# Appendix. Second-order hyperfine mixing of fine-structure levels

## A.1 Premises and conventions

The atom is free of external fields. Angular momenta are measured in units of $\hbar$, and energies are expressed as frequencies. The derivation rests on four premises.

1. The electronic Hamiltonian $H_0$ has discrete levels, each with no degeneracy beyond that of its magnetic sublevels. The level under study has angular momentum $J$ and energy $E_J$. The other levels are labelled $J'$, and a sum over $J'$ counts two levels of equal angular momentum separately.

2. The nucleus remains in a single state of spin $I$.

3. The hyperfine interaction is a sum of Hermitian scalar products of an electronic tensor $T^{(k)}$ and a nuclear tensor $M^{(k)}$,

$$
H_{\rm hf}=\sum_{k\ge1}T^{(k)}\cdot M^{(k)}=\sum_{k\ge1}\sum_{q=-k}^{k}(-1)^q\,T^{(k)}_qM^{(k)}_{-q}. \tag{A1}
$$

The ranks $k=1,2,3$ are the magnetic dipole, electric quadrupole and magnetic octupole interactions. The phases of the states are taken such that all reduced matrix elements are real.

4. The matrix elements of $H_{\rm hf}$ are small compared with the intervals $\Delta_{J'}=E_J-E_{J'}$, and the energy is expanded to second order in their ratio. With this sign convention, $\Delta_{J'}$ is positive for a perturbing level that lies below $J$.

Vector coupling follows the Condon–Shortley phase convention, and reduced matrix elements are defined by the Wigner–Eckart theorem in the form

$$
\langle j'\mu'|T^{(k)}_q|j\mu\rangle=(-1)^{j'-\mu'}\begin{pmatrix}j'&k&j\\-\mu'&q&\mu\end{pmatrix}\langle j'\|T^{(k)}\|j\rangle . \tag{A2}
$$

We abbreviate $t_k(J')=\langle J'\|T^{(k)}\|J\rangle$ and $m_k=\langle I\|M^{(k)}\|I\rangle$. For the diagonal element in the state $\mu=j$, the coefficient in (A2) is

$$
w_k(j)=\begin{pmatrix}j&k&j\\-j&0&j\end{pmatrix}=\frac{(2j)!}{\sqrt{(2j-k)!\,(2j+k+1)!}} . \tag{A3}
$$

The operator (A1) is a scalar under joint rotations of the electrons and the nucleus. It is therefore diagonal in the total angular momentum $\mathbf F=\mathbf J+\mathbf I$ and in its projection $M_F$, and its elements do not depend on $M_F$. In the basis $|(JI)FM_F\rangle$, the theorem for the scalar product of tensors acting on two separate subsystems gives

$$
\langle (J'I)F|H_{\rm hf}|(JI)F\rangle=(-1)^{I+J+F}\sum_k R_k(F)\,t_k(J')\,m_k,\qquad
R_k(F)=\begin{Bmatrix}F&J'&I\\k&I&J\end{Bmatrix}. \tag{A4}
$$

The triangle conditions of the $6j$ symbol require $|J-J'|\le k\le J+J'$ and $k\le2I$. They also require that $F$ occur in the hyperfine multiplets of both levels.

## A.2 First order and the definition of the constants

Setting $J'=J$ in (A4) gives the first-order energy

$$
W^{(1)}_F=\sum_k t_k(J)\,m_k\,X_k(F),\qquad
X_k(F)=(-1)^{I+J+F}\begin{Bmatrix}F&J&I\\k&I&J\end{Bmatrix}. \tag{A5}
$$

The normalisation of the constants is fixed by the stretched state $F=M_F=I+J$, which is the product $|JJ\rangle|II\rangle$. The terms of (A1) with $q\ne0$ change both projections and have zero expectation value in this product. By (A2) and (A3), the term of rank $k$ then contributes $U_k=w_k(J)w_k(I)\,t_k(J)\,m_k$. Comparison with (A5) shows that $X_k(I+J)=w_k(J)w_k(I)$, so that

$$
W^{(1)}_F=\sum_kU_k\,f_k(F),\qquad f_k(F)=\frac{X_k(F)}{w_k(J)\,w_k(I)},\qquad f_k(I+J)=1 . \tag{A6}
$$

Write $n_I=I(I+1)$ and $n_J=J(J+1)$, and let $x=\tfrac12[F(F+1)-n_I-n_J]$ be the eigenvalue of $\mathbf I\cdot\mathbf J$. The algebraic forms of the $6j$ symbols make the first four functions polynomials in $x$:

$$
\begin{aligned}
f_0&=1,\qquad f_1=\frac{x}{IJ},\qquad f_2=\frac{6x^2+3x-2n_In_J}{D_2},\\
f_3&=\frac{10x^3+20x^2+2(n_I+n_J+3-3n_In_J)\,x-5n_In_J}{D_3},
\end{aligned} \tag{A7}
$$

with $D_2=I(2I-1)J(2J-1)$ and $D_3=(I-1)(J-1)D_2$. The dipole, quadrupole and octupole constants are defined as $A=U_1/(IJ)$, $B=4U_2$ and $C=U_3$. With a common shift $U_0$ included, the energies of a multiplet take the form

$$
W_F=U_0+A\,x+\tfrac14B\,f_2+C\,f_3+\sum_{k\ge4}U_kf_k . \tag{A8}
$$

This form can represent any set of level energies. The multiplet has $2\min(I,J)+1$ values of $F$, and there are equally many ranks $k=0,\dots,2\min(I,J)$. The orthogonality relation of the $6j$ symbols reads

$$
(2k+1)\sum_F(2F+1)\,X_k(F)\,X_{k'}(F)=\delta_{kk'} ,
$$

so the $X_k$ are linearly independent and form a basis for functions of $F$. Multiplying (A8) by $(2F+1)X_k(F)$ and summing over $F$ gives the unique coefficients

$$
U_k=(2k+1)\,w_k(J)\,w_k(I)\sum_F(2F+1)\,X_k(F)\,W_F . \tag{A9}
$$

Since $X_0$ is independent of $F$, $U_0$ is the mean of the energies with weights $2F+1$. Every other $X_k$ is orthogonal to a constant, so the coefficients with $k\ge1$ are determined by the hyperfine intervals.

We call the constants obtained by inserting the full energies into (A9) the *apparent* constants. Because (A9) is linear, each is the sum of its first-order value and a correction obtained from the second-order shifts. Because the basis is complete, these shifts leave no residual when the intervals are represented by (A8) with all ranks included. They have to be calculated if the first-order constants are to be recovered.

## A.3 The second-order shift

In a subspace of fixed $F$ and $M_F$, each electronic level supplies at most one state. By premises 1 and 4, nondegenerate perturbation theory applies within that subspace:

$$
\delta W_F=\sum_{J'}\frac{|\langle (J'I)F|H_{\rm hf}|(JI)F\rangle|^2}{\Delta_{J'}} .
$$

The sum excludes the level under study. The exponent $I+J+F$ in (A4) is an integer, so the phase drops out on squaring. The remaining factors are real, and therefore

$$
\delta W_F=\sum_{J'}\sum_{k_1,k_2}R_{k_1}(F)\,R_{k_2}(F)\,\frac{t_{k_1}(J')\,t_{k_2}(J')\,m_{k_1}m_{k_2}}{\Delta_{J'}} . \tag{A10}
$$

If the coupling between levels consists of the dipole and quadrupole terms, this becomes

$$
\delta W_F=\sum_{J'}\left[\eta\,R_1^2+2\zeta\,R_1R_2+\xi\,R_2^2\right], \tag{A11}
$$

where each perturbing level has the three parameters

$$
\eta=\frac{t_1^2m_1^2}{\Delta_{J'}},\qquad
\zeta=\frac{t_1t_2\,m_1m_2}{\Delta_{J'}},\qquad
\xi=\frac{t_2^2m_2^2}{\Delta_{J'}} .
$$

The factor 2 in the cross term counts the pairs $(k_1,k_2)=(1,2)$ and $(2,1)$. Reversing the sign of the state $J'$ reverses both $t_1$ and $t_2$, so $\zeta$ does not depend on that choice. The bracket in (A11) is a square divided by $\Delta_{J'}$, so each perturbing level repels the states with which it shares a value of $F$.

## A.4 Expansion in ranks

To find the corrections to the constants, the product $R_{k_1}R_{k_2}$ must be written as a combination of the $X_k$. The Biedenharn–Elliott identity states that

$$
\begin{Bmatrix}p&q&r\\e&a&d\end{Bmatrix}\begin{Bmatrix}p&q&r\\f&b&c\end{Bmatrix}
=\sum_k(-1)^{\sigma+k}(2k+1)\begin{Bmatrix}a&b&k\\c&d&p\end{Bmatrix}\begin{Bmatrix}c&d&k\\e&f&q\end{Bmatrix}\begin{Bmatrix}e&f&k\\b&a&r\end{Bmatrix}, \tag{A12}
$$

where $\sigma$ is the sum of the nine angular momenta other than $k$. Choose $p=F$, $q=J'$, $a=b=r=I$, $c=d=J$, $e=k_1$ and $f=k_2$. The left side is then $R_{k_1}R_{k_2}$, and $\sigma=3I+2J+J'+F+k_1+k_2$.

A $6j$ symbol is unchanged by a permutation of its columns and by the exchange of upper and lower entries in two columns. The first symbol on the right of (A12) is therefore the one in (A5). It combines with the part $(-1)^{I+J+F}$ of the phase to give $X_k(F)$, and the remaining factors are independent of $F$:

$$
R_{k_1}(F)\,R_{k_2}(F)=\sum_k\lambda_k^{k_1k_2}\,X_k(F), \tag{A13}
$$

$$
\lambda_k^{k_1k_2}=(-1)^{2I+J+J'+k_1+k_2+k}\,(2k+1)\begin{Bmatrix}k_1&k_2&k\\J&J&J'\end{Bmatrix}\begin{Bmatrix}k_1&k_2&k\\I&I&I\end{Bmatrix}. \tag{A14}
$$

Insert (A13) into (A10) and replace $X_k$ by $w_k(J)w_k(I)f_k$. The shift takes the form $\delta W_F=\sum_k\delta U_k\,f_k(F)$, with

$$
\boxed{\;\delta U_k=w_k(J)\,w_k(I)\sum_{J'}\sum_{k_1,k_2}\lambda_k^{k_1k_2}\,\frac{t_{k_1}(J')\,t_{k_2}(J')\,m_{k_1}m_{k_2}}{\Delta_{J'}}\;} \tag{A15}
$$

The apparent constants are $A+\delta A$, $B+\delta B$ and $C+\delta C$, where $\delta A=\delta U_1/(IJ)$, $\delta B=4\,\delta U_2$ and $\delta C=\delta U_3$. This result holds for any $I$, $J$ and $J'$ under premises 1 to 4.

Both symbols in (A14) contain the triad $(k_1,k_2,k)$, which restricts the rank to $|k_1-k_2|\le k\le k_1+k_2$. Subject to $k\le2\min(I,J)$, the three terms of (A11) contribute as follows.

| Term | Parameter | Ranks | Quantities corrected |
|---|---|---|---|
| dipole–dipole | $\eta$ | 0, 1, 2 | $U_0$, $A$, $B$ |
| dipole–quadrupole | $\zeta$ | 1, 2, 3 | $A$, $B$, $C$ |
| quadrupole–quadrupole | $\xi$ | 0, 1, 2, 3, 4 | $U_0$, $A$, $B$, $C$, $U_4$ |

The dipole interaction can thus produce an apparent $B$ for a nucleus with no quadrupole moment, but it cannot by itself produce an apparent $C$ in second order. The cross term can produce an apparent $C$ for a nucleus with no octupole moment.

For $k=0$ the triad requires $k_1=k_2$. The two symbols in (A14) reduce to $(-1)^{k_1+J+J'}[(2k_1+1)(2J+1)]^{-1/2}$ and $(-1)^{k_1+2I}[(2k_1+1)(2I+1)]^{-1/2}$, and their signs cancel the phase in front. With $w_0(j)=(2j+1)^{-1/2}$, the shift of the weighted mean is

$$
\delta U_0=\frac{1}{(2I+1)(2J+1)}\sum_{J'}\left(\frac{\eta}{3}+\frac{\xi}{5}\right). \tag{A16}
$$

## A.5 Closed forms for a perturbing level with $J'=J-1$

Take $I\ge3/2$ and $J\ge3/2$, so that ranks up to 3 exist. For $J'=J-1$ the algebraic forms of the $6j$ symbols in (A4) give

$$
R_1^2=\frac{g(x)}{N},\qquad R_2=\rho\,(2x+J+1)\,R_1, \tag{A17}
$$

where

$$
g(x)=(IJ-x)(x+IJ+J)=n_IJ^2-Jx-x^2,
$$

$$
N=I(I+1)(2I+1)\,J(2J-1)(2J+1),\qquad
\rho=\sqrt{\frac{3}{(2I-1)(2I+3)(J^2-1)}} .
$$

The dipole–dipole shift is thus quadratic in $x$, and the cross term is proportional to the cubic

$$
(2x+J+1)\,g=-2x^3-(3J+1)\,x^2+(2n_IJ^2-n_J)\,x+n_In_JJ .
$$

Solving (A7) for the powers of $x$ gives

$$
x^2=\tfrac16D_2f_2-\tfrac12x+\tfrac13n_In_J,
$$

$$
x^3=\tfrac1{10}D_3f_3-2x^2-\tfrac15(n_I+n_J+3-3n_In_J)\,x+\tfrac12n_In_J .
$$

In the cubic, elimination of $x^3$ leaves $-3(J-1)x^2$ as the quadratic term and $(J-1)n_In_J$ as the constant. Elimination of $x^2$ then cancels this constant, in agreement with the absence of rank 0 from the cross term. Collecting terms in both polynomials, we find

$$
\begin{aligned}
g&=\tfrac13n_IJ(2J-1)-\tfrac12(2J-1)\,x-\tfrac16D_2f_2,\\
(2x+J+1)\,g&=\tfrac1{10}(2I-1)(2I+3)(J-1)(2J-1)\,x-\tfrac12(J-1)D_2f_2-\tfrac15D_3f_3 .
\end{aligned} \tag{A18}
$$

According to (A11) and (A17), the first line is to be multiplied by $\eta/N$ and the second by $2\zeta\rho/N$. Comparing their sum with (A8), and writing $G=(I+1)(2I+1)(2J+1)$, gives the dipole–dipole and dipole–quadrupole corrections:

$$
\begin{aligned}
\delta A&=\frac{1}{IJG}\left[-\frac{\eta}{2}+\frac{(2I-1)(2I+3)(J-1)}{5}\,\rho\,\zeta\right],\\
\delta B&=-\frac{2I-1}{G}\left[\frac{2\eta}{3}+4(J-1)\,\rho\,\zeta\right],\\
\delta C&=-\frac{2(I-1)(2I-1)(J-1)}{5G}\,\rho\,\zeta .
\end{aligned} \tag{A19}
$$

The constant term reproduces the part of (A16) proportional to $\eta$. A perturbing level with $J'=J-1$ that lies below $J$ has $\eta\ge0$, so its dipole–dipole term lowers both $A$ and $B$, whatever the sign of the nuclear magnetic moment.

The value $F=I+J$ does not occur in the multiplet of a level with $J'<J$, and so it is not shifted by that level. Since every $f_k$ equals 1 at this $F$, the corrections from such a level obey the sum rule $\sum_k\delta U_k=0$.

## A.6 Illustration: a model of the $5s5p\;{}^3P_2$ level of $^{87}$Sr

### The model

We keep the four levels $^3P_2$, $^3P_1$, $^3P_0$ and $^1P_1$ of one $sp$ configuration and assume pure $LS$ coupling, in the order $(LS)J$. The intervals from $^3P_2$ to the other three are written $\Delta_1$, $\Delta_0$ and $\Delta_S$, respectively. The assumed hyperfine interaction consists of a contact term for the spin $\mathbf s$ of the $s$ electron and a quadrupole term for the orbital motion of the $p$ electron:

$$
H_{\rm hf}=a_s\,\mathbf I\cdot\mathbf s+B_0\,\frac{6(\mathbf I\cdot\mathbf L)^2+3\,\mathbf I\cdot\mathbf L-4I(I+1)}{4I(2I-1)} . \tag{A20}
$$

In the first term we take $T^{(1)}=a_s\mathbf s$ and $M^{(1)}=\mathbf I$, so that $m_1^2=I(I+1)(2I+1)$. The second term is $B_0f_2/4$ with $L=1$ in place of $J$, and hence a scalar product of rank 2. Its orbital reduced element $\tau=\langle L\|T^{(2)}\|L\rangle$ satisfies $w_2(1)\,w_2(I)\,\tau m_2=B_0/4$. Equation (A3) then gives

$$
\tau m_2=\frac{\sqrt{30}\,B_0}{4\,w_2(I)},\qquad w_2(I)^2=\frac{I(2I-1)}{(I+1)(2I+1)(2I+3)} .
$$

In the stretched state of $^3P_2$, the projections of $\mathbf s$ and $\mathbf L$ are $1/2$ and $1$. Therefore $U_1=a_sI/2$ and $U_2=B_0/4$, and the first-order constants are $A=a_s/4$, $B=B_0$ and $C=0$.

### Reduced matrix elements

The operator $\mathbf s$ acts on the spin part of the state and $T^{(2)}$ on the orbital part. The reduction formulas for an operator acting on one part of a coupled system give, for $L=S=1$, $J=2$ and a final spin $S'$,

$$
\begin{aligned}
t_1(J')&=a_s\,(-1)^{J'+1}\sqrt{5(2J'+1)}\begin{Bmatrix}S'&J'&1\\2&1&1\end{Bmatrix}\langle S'\|s\|1\rangle,\\
t_2(J')&=\tau\,\delta_{S'1}\sqrt{5(2J'+1)}\begin{Bmatrix}1&J'&1\\2&1&2\end{Bmatrix}.
\end{aligned} \tag{A21}
$$

Within the triplet, $\mathbf s$ acts as $\mathbf S/2$, so $\langle1\|s\|1\rangle=\sqrt6/2$. The element of $s_z$ between the singlet and the triplet state of zero projection has modulus $1/2$. By (A2) this gives $\langle0\|s\|1\rangle=\sqrt3/2$, where the positive sign fixes the phase of the singlet. Evaluating (A21) yields the following elements.

| Level $J'$ | $t_1/a_s$ | $t_2/\tau$ |
|---|---|---|
| $^3P_2$ | $\sqrt{30}/4$ | $\sqrt{21}/6$ |
| $^3P_1$ | $\sqrt{10}/4$ | $-\sqrt3/2$ |
| $^3P_0$ | $0$ | $1/\sqrt3$ |
| $^1P_1$ | $\sqrt5/2$ | $0$ |

The squares of the dipole entries add to $15/4$, which is the value $(2J+1)\,s(s+1)$ required by closure. Both levels with $J'=1$ contribute to the dipole–dipole term, while the cross term comes from $^3P_1$, the one perturbing level with both elements nonzero. Define

$$
u=a_s^2\left(\frac1{\Delta_1}+\frac2{\Delta_S}\right),\qquad v=\frac{a_sB_0}{\Delta_1} .
$$

Then, with $\rho=[(2I-1)(2I+3)]^{-1/2}$ for $J=2$,

$$
\sum_{J'}\eta=\frac58\,I(I+1)(2I+1)\,u,\qquad
\rho\,\zeta=-\frac{15}{16}\,\frac{(I+1)(2I+1)}{2I-1}\,v . \tag{A22}
$$

Substitution into (A16) and (A19) gives the dipole–dipole and dipole–quadrupole corrections of the model:

$$
\begin{aligned}
\delta U_0&=\frac{I(I+1)}{24}\,u, &\qquad \delta A&=-\frac{u}{32}-\frac{3(2I+3)}{160\,I}\,v,\\
\delta B&=-\frac{I(2I-1)}{12}\,u+\frac34\,v, &\qquad \delta C&=\frac{3(I-1)}{40}\,v .
\end{aligned} \tag{A23}
$$

In terms of the first-order constants, the last relation reads $\delta C=3(I-1)AB/(10\Delta_1)$. The quadrupole–quadrupole corrections follow from (A15), with $\xi=3(\tau m_2)^2/(4\Delta_1)$ for $^3P_1$ and $\xi=(\tau m_2)^2/(3\Delta_0)$ for $^3P_0$.

### Numerical values

We assume a nuclear spin $I=9/2$ and the round parameters $a_s$ = −800 MHz, $B_0$ = 70 MHz, $\Delta_1$ = 12 THz, $\Delta_0$ = 18 THz and $\Delta_S$ = −200 THz. All the numbers that follow belong to this model and are not measured properties of strontium. The parameters give $A$ = −200 MHz, $u$ = 46.93 kHz and $v$ = −4.667 kHz. The singlet lies above $^3P_2$ and cancels 12 per cent of the contribution of $^3P_1$ to $u$.

The multiplet has five levels, from $F=5/2$ to $13/2$. The two outer values of $F$ occur in no other level of the model and are unshifted. The shifts of the other three follow from (A11).

As an independent check, $H_0+H_{\rm hf}$ is diagonalised in the product basis of orbital, spin and nuclear projections, which requires no $6j$ symbol. The twelve states with $M_F=5/2$ suffice, since they contain one member of every hyperfine level of the configuration. The last column below is the resulting eigenvalue minus $E_J+W^{(1)}_F$.

| $F$ | $W^{(1)}_F$ (MHz) | $\delta W_F$ from (A11) (kHz) | Shift from diagonalisation (kHz) |
|---|---|---|---|
| 5/2 | 2232.08 | 0 | 0 |
| 7/2 | 1501.46 | 50.975 | 50.974 |
| 9/2 | 579.58 | 91.608 | 91.606 |
| 11/2 | -520.42 | 91.570 | 91.565 |
| 13/2 | -1782.50 | 0 | 0 |

Equations (A23) and (A15) resolve these shifts into corrections to the constants, given here in kHz.

| Correction | Dipole–dipole | Dipole–quadrupole | Quadrupole–quadrupole | Total |
|---|---|---|---|---|
| $\delta U_0$ | 48.4000 | 0 | 0.0546 | 48.4546 |
| $\delta A$ | -1.4667 | 0.2333 | -0.0029 | -1.2362 |
| $\delta B$ | -140.8000 | -3.5000 | -0.1219 | -144.4219 |
| $\delta C$ | 0 | -1.2250 | 0.0040 | -1.2210 |
| $\delta U_4$ | 0 | 0 | -0.0021 | -0.0021 |

The totals satisfy the sum rule $\delta U_0+IJ\,\delta A+\delta B/4+\delta C+\delta U_4=0$. Applying the inversion (A9) to the shifts from the diagonalisation reproduces $\delta A$, $\delta B$ and $\delta C$ to better than one part in a thousand.

The relative correction to $A$ is 6.2 × 10⁻⁶. That to $B$ is −0.21 per cent, and its largest part is the dipole–dipole term. The intervals also yield an apparent octupole constant of −1.22 kHz, of which the quadrupole–quadrupole term supplies less than one per cent. Since the interaction (A20) contains no term of rank 3, this apparent constant arises entirely from the mixing of the fine-structure levels.

The eigenvalue $x$ of $\mathbf I\cdot\mathbf J$ is treated as continuous in the figure, which shows the dipole–dipole and dipole–quadrupole shifts from (A11) and (A17) for $I=9/2$ and the parameters above, together with the shifts from the diagonalisation at $F=5/2$ to $13/2$ (left to right). The dipole–dipole term is a parabola, whose curvature gives most of $\delta B$, while the much smaller cross term is a cubic and gives nearly all of $\delta C$. Both vanish at the two outer values of $F$, and their sum follows the points apart from the quadrupole–quadrupole and higher-order terms, which are too small to be seen on this scale.

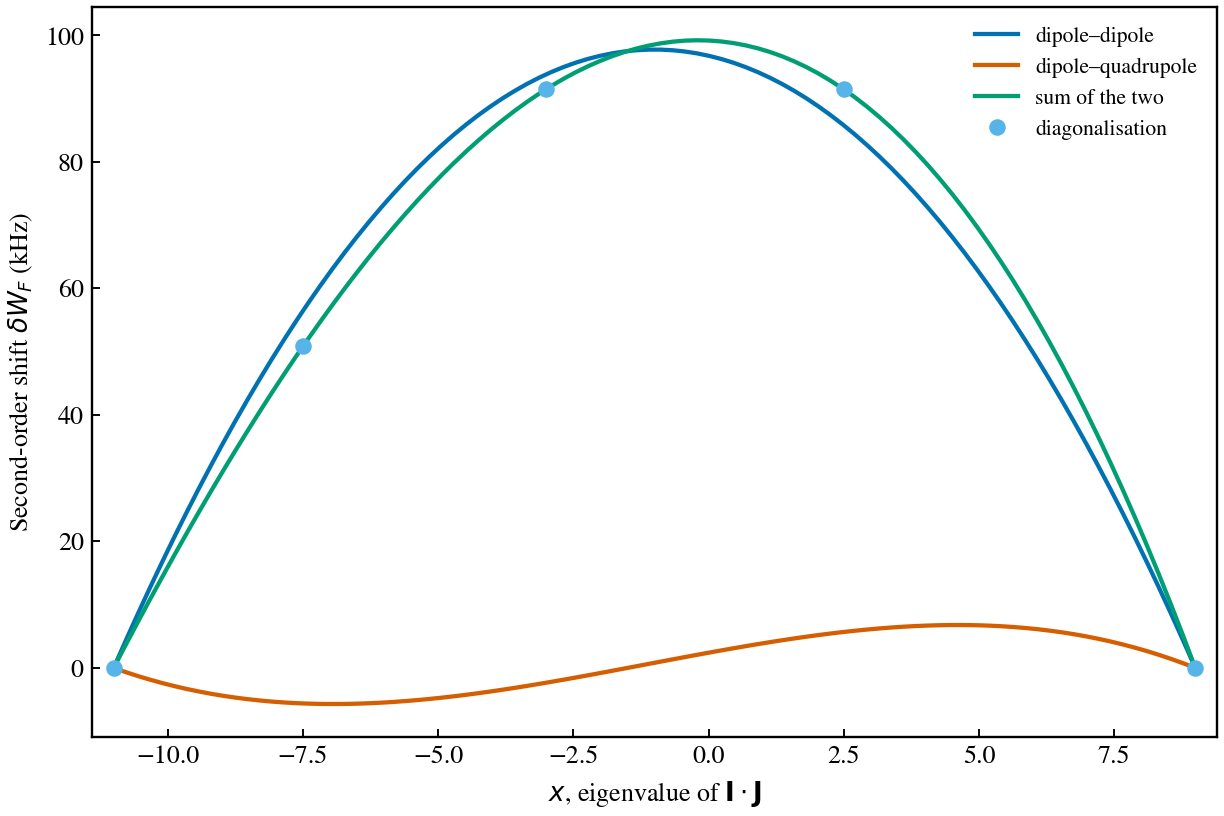

